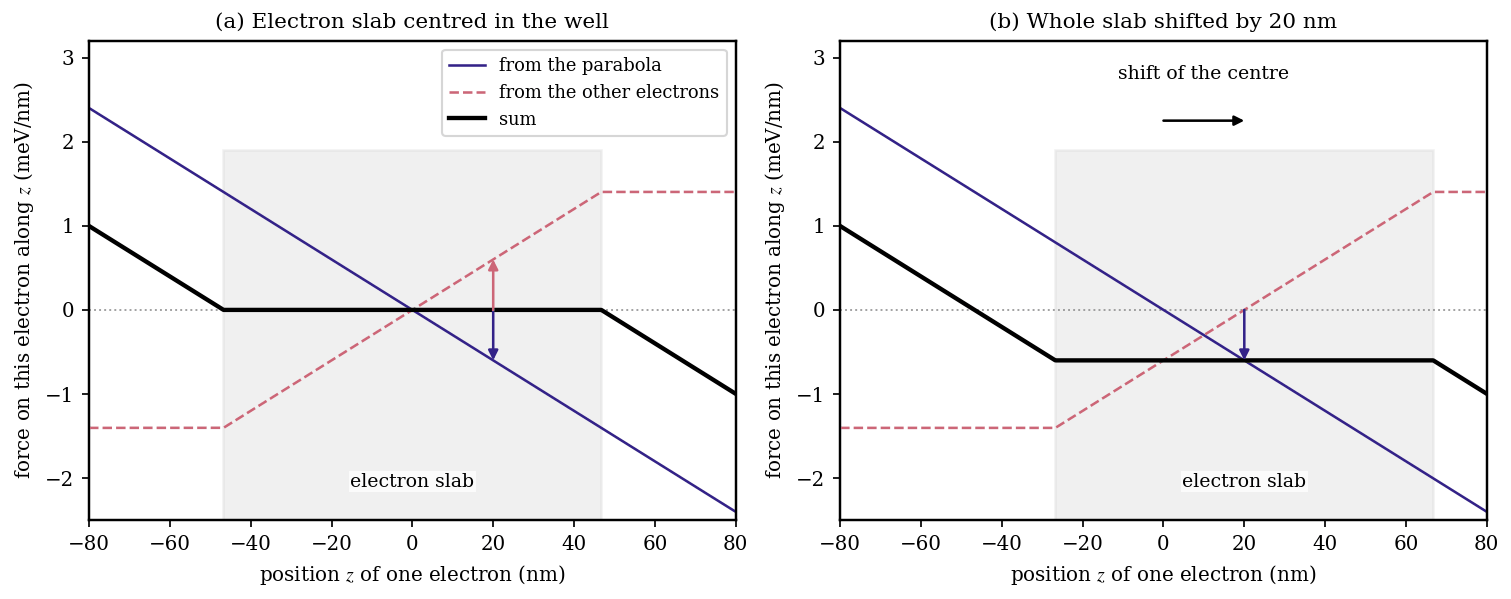

**Figure 1. Forces on one electron in a filled parabolic well.** The force along $z$ is plotted against the electron's position; positive values point towards $+z$. Dark blue: force from the well. Salmon, dashed: mean force from all other electrons. Black: their sum. Grey shading marks the electron cloud, modelled as a uniform slab with sharp edges. (a) Slab centred in the well; the two arrows show the forces on an electron at $z=20$ nm. (b) The whole slab displaced by 20 nm (horizontal arrow); the vertical arrow shows the force from the well on an electron at the new centre. Parameters are typical of a graded GaAs/AlGaAs well: potential energy rising by 150 meV over the first 100 nm from the centre, effective mass $m=0.067\,m_0$ ($m_0$ is the free-electron mass), relative permittivity 12.9, and $2\times10^{11}$ electrons per cm². The donors form two equal sheets outside the plotted range, and their fields cancel between them.

The forces in Fig. 1a show why a single electron moves almost freely inside a filled well. The blue line is the force of a spring, $-kz$. It falls from the centre to $-2.4$ meV/nm at $z=80$ nm, so the stiffness is $k=2.4/80=0.03$ meV/nm². The dashed line adds the repulsion. A wide, flat sheet of charge pushes with a force that does not depend on distance, so only the numbers of electrons to the left and to the right matter. At the centre of the slab these numbers are equal. Further right, more electrons lie behind than ahead, and the outward push grows in proportion to the displacement. Beyond the edge there is nobody left to pass, and the dashed line becomes level. Its slope inside the slab is $e^2n/\varepsilon$, where $n$ is the electron density, $e$ the elementary charge and $\varepsilon$ the permittivity. The electrons spread out until this slope cancels that of the blue line, which happens at $n=\varepsilon k/e^2\approx2.1\times10^{16}$ cm⁻³. The black line records the outcome: across the shaded region, an electron that moves while all the others stay in place meets no restoring force. Only outside the slab does the black line bend away from zero and drive the electron back. In quantum terms this is a well with a flat bottom, whose energy levels (subbands) lie close together. A self-consistent mean-field (Hartree) calculation, which also allows for the soft edges of the real cloud, puts the lowest two 1.2 meV apart at 10 K.

Figure 1b changes one thing: all the electrons move together. The blue line stays where it was, because the well has not moved, while the dashed line travels with the slab. Their sum inside the slab is again level, but no longer at zero. How this common force arises differs from place to place. At the slab's new centre, $z=20$ nm, the dashed line crosses zero and the well does all the pulling. At $z=0$ the roles are exchanged: the well exerts no force, and the other electrons supply all of it. At $z=-20$ nm the well even pushes to the right, but the other electrons push to the left twice as hard. For a slab displaced by $Z$, the sum is $-kz+k(z-Z)=-kZ$, and the position of the individual electron has dropped out. The height of the black plateau, divided by the shift of 20 nm, therefore returns the slope of the blue line: the slab as a whole is held by the bare spring, as if its electrons did not repel each other. Since every electron feels the same force and has the same mass, the slab keeps its shape as it swings, with angular frequency $\omega_0=\sqrt{k/m}$. With $\hbar^2/m=1137$ meV nm², the corresponding photon energy is $\hbar\omega_0=\sqrt{1137\times0.03}\approx5.8$ meV. This is the motion that far-infrared light excites when its electric field points along $z$, because the field is practically uniform across the slab and pushes all electrons equally. The computed absorption line indeed lies at 5.84 meV, almost five times the subband spacing. The figure also shows what a change of filling would do. With half as many electrons the shaded region would be half as wide, but the slopes would remain, and the plateau in Fig. 1b would become shorter without changing its height. The line would stay in place while the subbands moved apart; the mean-field calculation gives a spacing of 2.55 meV for that case, with the absorption still at 5.84 meV. The exact cancellation requires a perfect parabola and a constant mass. If the mass is allowed to grow with the aluminium content towards the edges, the computed line falls by about 1 % at the filling shown.